# Why is the g shift of a molecular radical independent of the gauge origin, and how does Stone's formula follow?

## Question

For an atom I can derive the $g$ shift by second-order perturbation theory, with the orbital angular momentum taken about the nucleus. In a molecule the orbital Zeeman operator refers to the origin of the vector potential. I may put that origin anywhere, and moving it adds a term proportional to the linear momentum. Yet Stone's formula contains no such origin: each atom has its own angular momentum operator.

1. What cancels the origin dependence, and what permits one origin per atom?
2. Why does the sum run over filled orbitals as well as empty ones, and what fixes the sign of each term?
3. How can positive shifts arise in a bent radical with 19 valence electrons, of the $\mathrm{O_3^-}$ or $\mathrm{SO_2^-}$ type?

## Answer

The magnetic field enters the spin–orbit operator as well as the kinetic energy. This produces a first-order, "diamagnetic" term in $g$. Under a shift of origin it changes by the opposite of the change in the second-order, "paramagnetic" term. The same gauge freedom, used atom by atom in a basis of atomic orbitals, leads to Stone's formula.

### 1. Premises and conventions

I use SI units. The electron has charge $-e$ and mass $m$, the Bohr magneton is $\mu_B=e\hbar/2m$, and the free-electron value $g_e$ is positive. Angular momenta are in units of $\hbar$. The nuclei are fixed at $\mathbf R_A$, and

$$\mathbf r_A=\mathbf r-\mathbf R_A,\qquad \mathbf l_A=\mathbf r_A\times\mathbf p/\hbar .$$

For the gauge origin $\mathbf O$, the operators $\mathbf r_O$ and $\mathbf l_O$ are defined in the same way. The indexes $j,k,\alpha,\beta,\gamma$ are Cartesian, and repeated $\alpha,\beta,\gamma$ are summed.

- **P1.** The electrons move independently under $H_0=\mathbf p^2/2m+V(\mathbf r)$. The potential is real, local, and independent of spin and field. The orbitals $|n\rangle$, with energies $E_n$, are chosen real and form a complete set; sums over $n$ include any continuum.
- **P2.** One nondegenerate orbital $|0\rangle$ is singly occupied. The orbitals below it are doubly occupied, and those above it are empty.
- **P3.** At zero field the spin–orbit operator is $\sum_A\xi_A(r_A)\,\mathbf l_A\cdot\mathbf s$, with real radial functions $\xi_A$.
- **P4.** A uniform field $\mathbf B$ enters through the spin Zeeman term and through the replacement $\mathbf p\to\mathbf p+e\boldsymbol{\mathcal A}_O$, where $\boldsymbol{\mathcal A}_O=\tfrac12\mathbf B\times\mathbf r_O$. The Zeeman and spin–orbit energies are small against every gap $|E_0-E_n|$. We keep the terms linear in $B$, linear in $\xi$, and bilinear in the two.

The one-electron Hamiltonian is therefore

$$H_O=\frac{(\mathbf p+e\boldsymbol{\mathcal A}_O)^2}{2m}+V+g_e\mu_B\,\mathbf B\cdot\mathbf s+\frac1\hbar\sum_A\xi_A\left[\mathbf r_A\times(\mathbf p+e\boldsymbol{\mathcal A}_O)\right]\cdot\mathbf s . \tag{1}$$

The $g$ matrix is defined by the effective Hamiltonian of the ground doublet, with the first index belonging to the field and the second to the spin:

$$H_{\rm eff}=\text{const}+\mu_B\sum_{jk}B_j\,g_{jk}\,s_k,\qquad g_{jk}=g_e\delta_{jk}+\Delta g_{jk}. \tag{2}$$

### 2. Expanding the Hamiltonian

Since $\nabla\cdot\boldsymbol{\mathcal A}_O=0$, the operators $\mathbf p\cdot\boldsymbol{\mathcal A}_O$ and $\boldsymbol{\mathcal A}_O\cdot\mathbf p$ are equal. The part of the kinetic energy linear in $B$ is then

$$\frac em\,\boldsymbol{\mathcal A}_O\cdot\mathbf p=\frac{e}{2m}\,\mathbf B\cdot(\mathbf r_O\times\mathbf p)=\mu_B\,\mathbf B\cdot\mathbf l_O .$$

The spin–orbit term of (1) has a field-free part $\mathbf h\cdot\mathbf s$, where $\mathbf h=\sum_A\xi_A\mathbf l_A$. Its field-dependent part follows from the expansion of the double cross product:

$$\frac{e}{2\hbar}\sum_A\xi_A\left[\mathbf r_A\times(\mathbf B\times\mathbf r_O)\right]\cdot\mathbf s=\frac{e}{2\hbar}\sum_A\xi_A\left[(\mathbf r_A\cdot\mathbf r_O)(\mathbf B\cdot\mathbf s)-(\mathbf r_A\cdot\mathbf B)(\mathbf r_O\cdot\mathbf s)\right].$$

Because $e/2\hbar=\mu_Bm/\hbar^2$, this equals $\mu_B\sum_{jk}B_jD_{jk}s_k$ with

$$D_{jk}=\frac{m}{\hbar^2}\sum_A\xi_A\left(\delta_{jk}\,\mathbf r_A\cdot\mathbf r_O-r_{Aj}\,r_{Ok}\right). \tag{3}$$

To the order fixed in P4, $H_O=H_0+W$, where

$$W=g_e\mu_B\,\mathbf B\cdot\mathbf s+\mu_B\,\mathbf B\cdot\mathbf l_O+\mathbf h\cdot\mathbf s+\mu_B\sum_{jk}B_jD_{jk}s_k . \tag{4}$$

The origin appears in two places, in $\mathbf l_O$ and in $D_{jk}$.

### 3. The two contributions to the shift

By P1 the many-electron Hamiltonian is a sum of copies of (1). Its eigenstates are Slater determinants of eigenfunctions of (1), and its energies are sums of occupied levels. By P2 and P4 the two lowest determinants have the same filled levels. They differ in which of the two spin levels descending from $|0\rangle$ is occupied.

The filled levels add the same energy to both determinants, so the splitting of the radical's doublet is the splitting of this one-electron pair. In that one-electron problem the perturbation sum runs over the other eigenfunctions of $H_0$, filled as well as empty. The exclusion principle acts when the perturbed levels are filled, and it removes no term from this sum.

Degenerate perturbation theory for the two spin states of $|0\rangle$ gives

$$H_{\rm eff}=E_0+\langle0|W|0\rangle+\sum_{n\ne0}\frac{\langle0|W|n\rangle\langle n|W|0\rangle}{E_0-E_n}. \tag{5}$$

The brackets are integrals over space, so each is still an operator on the spin. Higher orders contain at least three factors of $W$ and hence at least two powers of $B$ or of $\xi$, which P4 excludes.

The operators $\mathbf l_O$ and $\mathbf h$ are Hermitian; for $\mathbf h$ this holds because the radial function $\xi_A$ commutes with $\mathbf l_A$. Each is also $i$ times a real differential operator. Between real orbitals their matrices are therefore imaginary and antisymmetric:

$$\langle0|l_{Oj}|n\rangle=-\langle n|l_{Oj}|0\rangle,\qquad\langle0|h_k|n\rangle=-\langle n|h_k|0\rangle .$$

In particular their diagonal elements vanish. The first-order term of (5) thus consists of the spin Zeeman energy and the expectation value of the last term of (4). Comparison with (2) gives the diamagnetic shift

$$\Delta g^{\rm d}_{jk}=\langle0|D_{jk}|0\rangle . \tag{6}$$

In the second-order term the spin Zeeman operator drops out, because it does not act on the orbitals and $\langle n|0\rangle=0$. The bilinear part comes from the two cross products of $\mu_B\mathbf B\cdot\mathbf l_O$ with $\mathbf h\cdot\mathbf s$. It gives the paramagnetic shift

$$\Delta g^{\rm p}_{jk}=\sum_{n\ne0}\frac{\langle0|l_{Oj}|n\rangle\langle n|h_k|0\rangle+\langle0|h_k|n\rangle\langle n|l_{Oj}|0\rangle}{E_0-E_n}. \tag{7}$$

By antisymmetry the two products in the numerator are equal, so

$$\Delta g_{jk}=2\sum_{n\ne0}\frac{\langle0|h_k|n\rangle\langle n|l_{Oj}|0\rangle}{E_0-E_n}+\langle0|D_{jk}|0\rangle . \tag{8}$$

### 4. Moving the origin

Replace $\mathbf O$ by $\mathbf O+\mathbf d$, and write $\delta$ in front of a quantity for its change. Then $\mathbf r_O$ becomes $\mathbf r_O-\mathbf d$, and

$$\delta l_{Oj}=-\frac1\hbar\,\epsilon_{j\alpha\beta}\,d_\alpha\,p_\beta ,$$

where $\epsilon$ is the Levi-Civita symbol. The orbitals, their energies and $\mathbf h$ do not contain $\mathbf O$. The change of (7) is therefore

$$\delta\Delta g^{\rm p}_{jk}=-\frac1\hbar\,\epsilon_{j\alpha\beta}\,d_\alpha\,S_{\beta k},\qquad S_{\beta k}=\sum_{n\ne0}\frac{\langle0|p_\beta|n\rangle\langle n|h_k|0\rangle+\langle0|h_k|n\rangle\langle n|p_\beta|0\rangle}{E_0-E_n}.$$

**Removing the denominators.** A local potential commutes with $\mathbf r$, so $[H_0,r_\beta]=[\mathbf p^2,r_\beta]/2m=-i\hbar p_\beta/m$, or

$$p_\beta=\frac{im}{\hbar}\,[H_0,r_\beta]. \tag{9}$$

Between eigenfunctions of $H_0$ this reads

$$\langle0|p_\beta|n\rangle=\frac{im}{\hbar}(E_0-E_n)\langle0|r_\beta|n\rangle,\qquad\langle n|p_\beta|0\rangle=-\frac{im}{\hbar}(E_0-E_n)\langle n|r_\beta|0\rangle .$$

The energy differences cancel the denominators, leaving

$$S_{\beta k}=\frac{im}{\hbar}\sum_{n\ne0}\Big[\langle0|r_\beta|n\rangle\langle n|h_k|0\rangle-\langle0|h_k|n\rangle\langle n|r_\beta|0\rangle\Big].$$

**Closure.** The square bracket is zero for $n=0$, so that term may be added. Completeness of the orbitals then gives

$$S_{\beta k}=\frac{im}{\hbar}\,\langle0|[r_\beta,h_k]|0\rangle .$$

**The commutator.** From $\hbar l_{Ak}=\epsilon_{k\gamma\alpha}r_{A\gamma}p_\alpha$ and $[r_\beta,p_\alpha]=i\hbar\delta_{\beta\alpha}$ we obtain $[r_\beta,l_{Ak}]=i\epsilon_{k\gamma\beta}r_{A\gamma}$. Since $\xi_A$ commutes with $r_\beta$,

$$S_{\beta k}=-\frac m\hbar\,\epsilon_{k\gamma\beta}\sum_A\langle0|\xi_A\,r_{A\gamma}|0\rangle .$$

Inserting this and using $\epsilon_{j\alpha\beta}\epsilon_{k\gamma\beta}=\delta_{jk}\delta_{\alpha\gamma}-\delta_{j\gamma}\delta_{\alpha k}$ yields

$$\delta\Delta g^{\rm p}_{jk}=+\frac{m}{\hbar^2}\sum_A\langle0|\,\xi_A\left(\delta_{jk}\,\mathbf r_A\cdot\mathbf d-r_{Aj}\,d_k\right)|0\rangle . \tag{10}$$

**The diamagnetic term.** The operator (3) is linear in $\mathbf r_O$, so its change is found by putting $-\mathbf d$ in place of $\mathbf r_O$:

$$\delta\Delta g^{\rm d}_{jk}=-\frac{m}{\hbar^2}\sum_A\langle0|\,\xi_A\left(\delta_{jk}\,\mathbf r_A\cdot\mathbf d-r_{Aj}\,d_k\right)|0\rangle . \tag{11}$$

The sum of (10) and (11) is zero for every $\mathbf d$ and for all nine components. **Under P1–P4 the shift (8) is independent of the gauge origin.** The proof used the locality of $V$ in (9) and the completeness of the orbitals in the closure step.

### 5. One origin for each atom

To pass to a finite atomic basis, we build the change of origin into the basis functions. Define

$$\Lambda_A(\mathbf r)=\frac{e}{2\hbar}\left[\mathbf B\times(\mathbf R_A-\mathbf O)\right]\cdot\mathbf r .$$

Its gradient satisfies $e\boldsymbol{\mathcal A}_O-\hbar\nabla\Lambda_A=\tfrac e2\mathbf B\times\mathbf r_A$. For any function $\chi$ it follows that

$$(\mathbf p+e\boldsymbol{\mathcal A}_O)\,e^{-i\Lambda_A}\chi=e^{-i\Lambda_A}\left(\mathbf p+\tfrac e2\,\mathbf B\times\mathbf r_A\right)\chi .$$

The momentum enters both the kinetic and the spin–orbit term of (1) in this combination. Hence

$$H_O\,e^{-i\Lambda_A}\chi=e^{-i\Lambda_A}H_A\,\chi , \tag{12}$$

where $H_A$ is (1) with the origin at nucleus $A$. A change of origin is thus a unitary transformation, and the cancellation of (10) against (11) is the bilinear part of this statement.

Now give each atomic orbital $\chi_{A\mu}$ the phase of its own atom, $\tilde\chi_{A\mu}=e^{-i\Lambda_A}\chi_{A\mu}$. These are London orbitals. By (12), the matrix element between atoms $C$ and $A$ is

$$\langle\tilde\chi_{C\nu}|H_O|\tilde\chi_{A\mu}\rangle=\langle\chi_{C\nu}|e^{i(\Lambda_C-\Lambda_A)}H_A|\chi_{A\mu}\rangle,\qquad\Lambda_C-\Lambda_A=\frac{e}{2\hbar}\left[\mathbf B\times(\mathbf R_C-\mathbf R_A)\right]\cdot\mathbf r . \tag{13}$$

No element contains $\mathbf O$. For $C=A$ the phase disappears, and the block of atom $A$ is that of a Hamiltonian with the origin at its own nucleus. Three further premises define the one-centre model.

- **P5.** Each atom carries one real $s$ function and three real $p$ functions with a common radial factor. The London orbitals built from them are taken as orthonormal.
- **P6.** Within the block of atom $A$, the spin–orbit terms of the other nuclei are dropped.
- **P7.** Between bonded atoms, the element (13) is taken as its field-free, spin-free value times the phase factor evaluated at the bond midpoint. Between unbonded atoms it is zero. The bonds form no ring.

At the midpoint $\mathbf r=(\mathbf R_C+\mathbf R_A)/2$ the phase in (13) is

$$\theta_{CA}=\frac{e}{2\hbar}\,\mathbf B\cdot(\mathbf R_C\times\mathbf R_A).$$

Multiplying all orbitals of each atom $A$ by a constant $e^{i\eta_A}$ changes this phase to $\theta_{CA}-\eta_C+\eta_A$. Start at one atom, move outward along the bonds, and set $\eta_C=\eta_A+\theta_{CA}$ at each step. Without rings each atom is reached by a single path, so the choices do not conflict and every bond phase is removed.

The field and the spin–orbit coupling now sit in the one-centre blocks. The perturbation has the form (4), with

$$\mathbf l_O\to\sum_C\mathbf l_C,\qquad\mathbf h\to\sum_A\zeta_A\mathbf l_A,\qquad D_{jk}\to\sum_AD^A_{jk},\qquad D^A_{jk}=\frac{m}{\hbar^2}\,\xi_A\left(r_A^2\delta_{jk}-r_{Aj}r_{Ak}\right).$$

From here on $\mathbf l_A$ and $D^A_{jk}$ denote matrices that act within the orbitals of atom $A$ and give zero on the others. The constant $\zeta_A=\langle\xi_A\rangle$ is an average over the radial $p$ function. The states $|n\rangle$ are the real eigenvectors of the field-free, spin-free matrix.

The angular momentum matrices are still imaginary and antisymmetric, so the steps from (5) to (8) carry over. The result is **Stone's formula**:

$$\boxed{\;\Delta g_{jk}=2\sum_{n\ne0}\frac{\langle0|\sum_A\zeta_Al_{Ak}|n\rangle\,\langle n|\sum_Cl_{Cj}|0\rangle}{E_0-E_n}+\sum_A\langle0|D^A_{jk}|0\rangle\;} \tag{14}$$

It holds under P1–P7. Every integral in it is a one-centre integral, although the paramagnetic numerator contains products from different atoms.

### 6. Orbital coefficients and the sign rule

Collect the $p_x,p_y,p_z$ coefficients of orbital $n$ on atom $A$ into a vector $\mathbf c_A^n$. The relation $l_zp_x=ip_y$ and its cyclic counterparts give $\langle p_\alpha|l_k|p_\beta\rangle=-i\epsilon_{k\alpha\beta}$. Therefore

$$\langle n|\mathbf l_A|0\rangle=i\,\mathbf w_A^n,\qquad\langle0|\mathbf l_A|n\rangle=-i\,\mathbf w_A^n,\qquad\mathbf w_A^n=\mathbf c_A^0\times\mathbf c_A^n .$$

The $s$ functions carry no angular momentum and do not appear. The paramagnetic part of (14) becomes

$$\Delta g^{\rm p}_{jk}=2\sum_{n\ne0}\frac{\left(\sum_Cw^n_{Cj}\right)\left(\sum_A\zeta_Aw^n_{Ak}\right)}{E_0-E_n}. \tag{15}$$

For the diamagnetic part, let $|0\rangle$ have no $s$ component. The density of a $p$ function along a unit vector $\mathbf u$ has the angular factor $(3/4\pi)(\mathbf u\cdot\hat{\mathbf r})^2$. The integral

$$\int\hat r_\alpha\hat r_\beta\hat r_j\hat r_k\,d\Omega=\frac{4\pi}{15}\left(\delta_{\alpha\beta}\delta_{jk}+\delta_{\alpha j}\delta_{\beta k}+\delta_{\alpha k}\delta_{\beta j}\right)$$

then gives $\langle\hat r_j\hat r_k\rangle=(\delta_{jk}+2u_ju_k)/5$. With the pure number $\kappa_A=m\langle\xi_Ar_A^2\rangle/\hbar^2$,

$$\Delta g^{\rm d}_{jk}=\frac15\sum_A\kappa_A\left(4\,|\mathbf c_A^0|^2\,\delta_{jk}-2\,c^0_{Aj}\,c^0_{Ak}\right). \tag{16}$$

Now take positive $\zeta_A$ and a diagonal element $j=k$. The numerator in (15) is non-negative if all $\zeta_A$ are equal, since it is then $\zeta$ times a square. It is also non-negative if the $w^n_{Ak}$ of all atoms share one sign. In either case the denominator decides: **filled orbitals ($E_n<E_0$) raise $g$, and empty orbitals ($E_n>E_0$) lower it.**

Without such a condition a term can have the reverse sign. Two atoms with $w_1=w$, $w_2=-2w$ and $\zeta_1=3\zeta_2$ give the negative numerator $-\zeta_2w^2$.

Closure within the atomic basis gives a sum rule for the squares:

$$\sum_{n\ne0}\Big(\sum_Cw^n_{Ck}\Big)^2=\langle0|\Big(\sum_Cl_{Ck}\Big)^2|0\rangle=\sum_C\left(|\mathbf c_C^0|^2-(c^0_{Ck})^2\right). \tag{17}$$

For an orbital made of $p$ functions perpendicular to axis $k$, the right side is 1. With equal $\zeta_A$, the shift $\Delta g^{\rm p}_{kk}$ is then $2\zeta$ times a weighted mean of $1/(E_0-E_n)$, the squares being the weights.

### 7. Illustration: a bent radical with 19 valence electrons

Take a chain X–M–X with 12 orbitals and 19 electrons, the valence count of $\mathrm{O_3^-}$ and $\mathrm{SO_2^-}$. All its parameters are assumed round values, so the results belong to the model.

The molecule lies in the $yz$ plane, with $z$ along the twofold axis. The bonds point from M along $\mathbf u_\pm=(0,\pm\sin\phi,\cos\phi)$, with an assumed bond angle $2\phi$ of 120°. The bond matrix elements are

$$\langle p_{M\alpha}|H_0|p_{\pm\beta}\rangle=(t_\sigma+t_\pi)\,u_{\pm\alpha}u_{\pm\beta}-t_\pi\delta_{\alpha\beta},\qquad\langle s_M|H_0|p_{\pm\beta}\rangle=t_s\,u_{\pm\beta}.$$

The terminal $s$ orbitals are left uncoupled, and there is no X–X bond, so P7 is met. Energies are measured from the terminal $p$ level. The assumed values are:

- couplings $t_\sigma$ = 6 eV, $t_\pi$ = 1.5 eV and $t_s$ = 5 eV;
- an $s$ level at −10 eV and $\kappa_A$ = 0.0001 on all three atoms;
- $\zeta_X$ = 20 meV on the terminal atoms;
- for the $\mathrm{O_3^-}$-like set, a central $p$ level $E_M=0$ and $\zeta_M=\zeta_X$;
- for the $\mathrm{SO_2^-}$-like set, $E_M$ = 2 eV and $\zeta_M$ = 50 meV.

The $p_x$ orbitals decouple from the rest, because $\mathbf u_\pm$ has no $x$ component. The central one couples to the symmetric terminal combination with the element $-\sqrt2\,t_\pi$. The upper root of this $2\times2$ problem is the $\pi^*$ orbital:

$$E_0=\frac{E_M}{2}+\sqrt{\frac{E_M^2}{4}+2t_\pi^2},\qquad\mathbf c_M^0=a\,\hat{\mathbf x},\qquad\mathbf c_\pm^0=-\frac{t_\pi}{E_0}\,a\,\hat{\mathbf x},\qquad a^2=\frac{1}{1+2t_\pi^2/E_0^2}.$$

Diagonalising the $12\times12$ matrix places it tenth from the bottom in both sets. With 19 electrons it is the singly occupied orbital, with nine filled orbitals below it and two empty ones above.

Since $\mathbf c_A^0$ lies along $x$,

$$\mathbf w_A^n=c^0_{Ax}\left(0,\;-c^n_{Az},\;c^n_{Ay}\right),$$

and $\Delta g^{\rm p}_{xx}=0$. In-plane orbitals even under $y\to-y$ have $c_{My}=0$ and $c_{+y}=-c_{-y}$, so they contribute to the $yy$ element alone. The odd ones have $c_{Mz}=0$ and $c_{+z}=-c_{-z}$, so they contribute to the $zz$ element alone. Equation (16) gives $2\kappa/5$ for $xx$ and $4\kappa/5$ for $yy$ and $zz$, with no off-diagonal part. The $g$ matrix is thus diagonal in these axes.

Evaluating (15) with the eigenvectors and adding (16) gives:

| Quantity | $\mathrm{O_3^-}$-like | $\mathrm{SO_2^-}$-like |
|---|---|---|
| Central population $a^2$ | 0.500 | 0.713 |
| Gap to highest filled level (eV) | 1.46 | 2.45 |
| Gap to lowest empty level (eV) | 4.12 | 3.62 |
| $10^3\,\Delta g^{\rm p}_{yy}$, filled orbitals | 21.67 | 19.71 |
| $10^3\,\Delta g^{\rm p}_{yy}$, empty orbitals | -0.51 | -6.20 |
| $10^3\,\Delta g^{\rm p}_{zz}$, filled orbitals | 6.95 | 7.37 |
| $10^3\,\Delta g^{\rm p}_{zz}$, empty orbitals | -0.09 | -3.66 |
| $10^3\,\Delta g^{\rm d}_{yy}=10^3\,\Delta g^{\rm d}_{zz}$ | 0.08 | 0.08 |
| **Total** $10^3\,\Delta g_{xx}$ | 0.04 | 0.04 |
| **Total** $10^3\,\Delta g_{yy}$ | 21.24 | 13.58 |
| **Total** $10^3\,\Delta g_{zz}$ | 6.94 | 3.79 |

The paramagnetic entries can be checked without the perturbation sum by diagonalising the $24\times24$ matrix that includes spin and omits $D$. Keep phases of 0.3 and 0.7 rad on the two bonds, take $\mu_BB$ = 1 meV, and scale every $\zeta_A$ by $\lambda$ = 0.001 to isolate the linear term. The splitting $\Delta E$ of the tenth pair of levels gives $\Delta g^{\rm p}=(\Delta E/\mu_BB-g_e)/\lambda$. For the two sets in turn, $10^3\,\Delta g^{\rm p}_{yy}$ comes out as 21.16 and 13.50, and $10^3\,\Delta g^{\rm p}_{zz}$ as 6.86 and 3.71. These agree with the sums of the filled and empty rows.

In the $\mathrm{O_3^-}$-like set the filled orbitals hold 94.7 % of the weight in (17) for $y$ and 98.9 % for $z$. The angular momentum thus turns the $\pi^*$ orbital mainly into in-plane orbitals that are already filled, and their denominators are positive. In both sets the filled orbitals outweigh the empty ones, and the model gives $\Delta g_{yy}>\Delta g_{zz}>\Delta g_{xx}>0$.

The plot below shows the total shifts $\Delta g_{yy}$ and $\Delta g_{zz}$ against the central level $E_M$, for $\zeta_M$ = 20 meV and 50 meV, with all other parameters as assumed above. The $\mathrm{O_3^-}$-like set lies at $E_M=0$ on the curves for the smaller $\zeta_M$, and the $\mathrm{SO_2^-}$-like set at $E_M$ = 2 eV on those for the larger. Both shifts fall as the central level rises and eventually turn negative, so the count of 19 electrons does not by itself fix their sign.

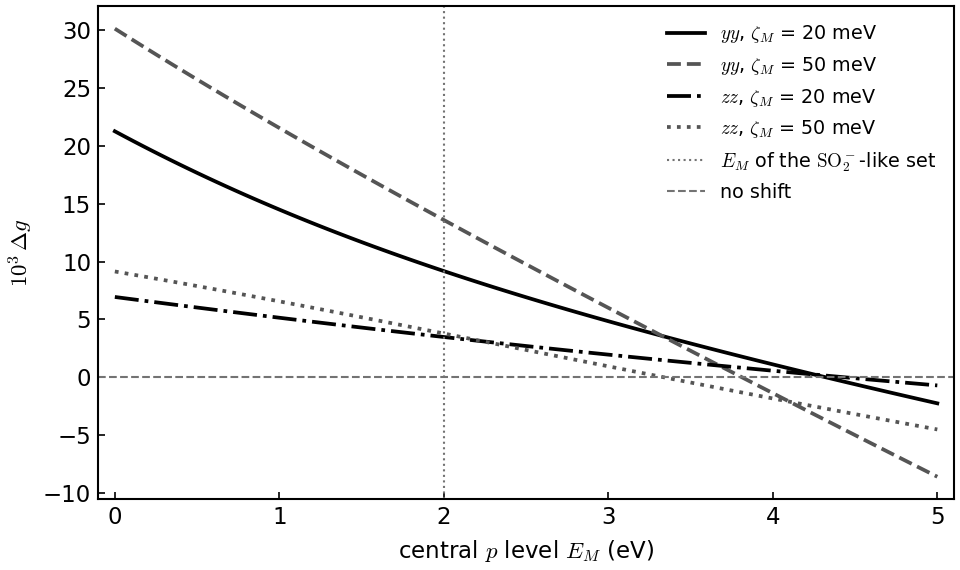

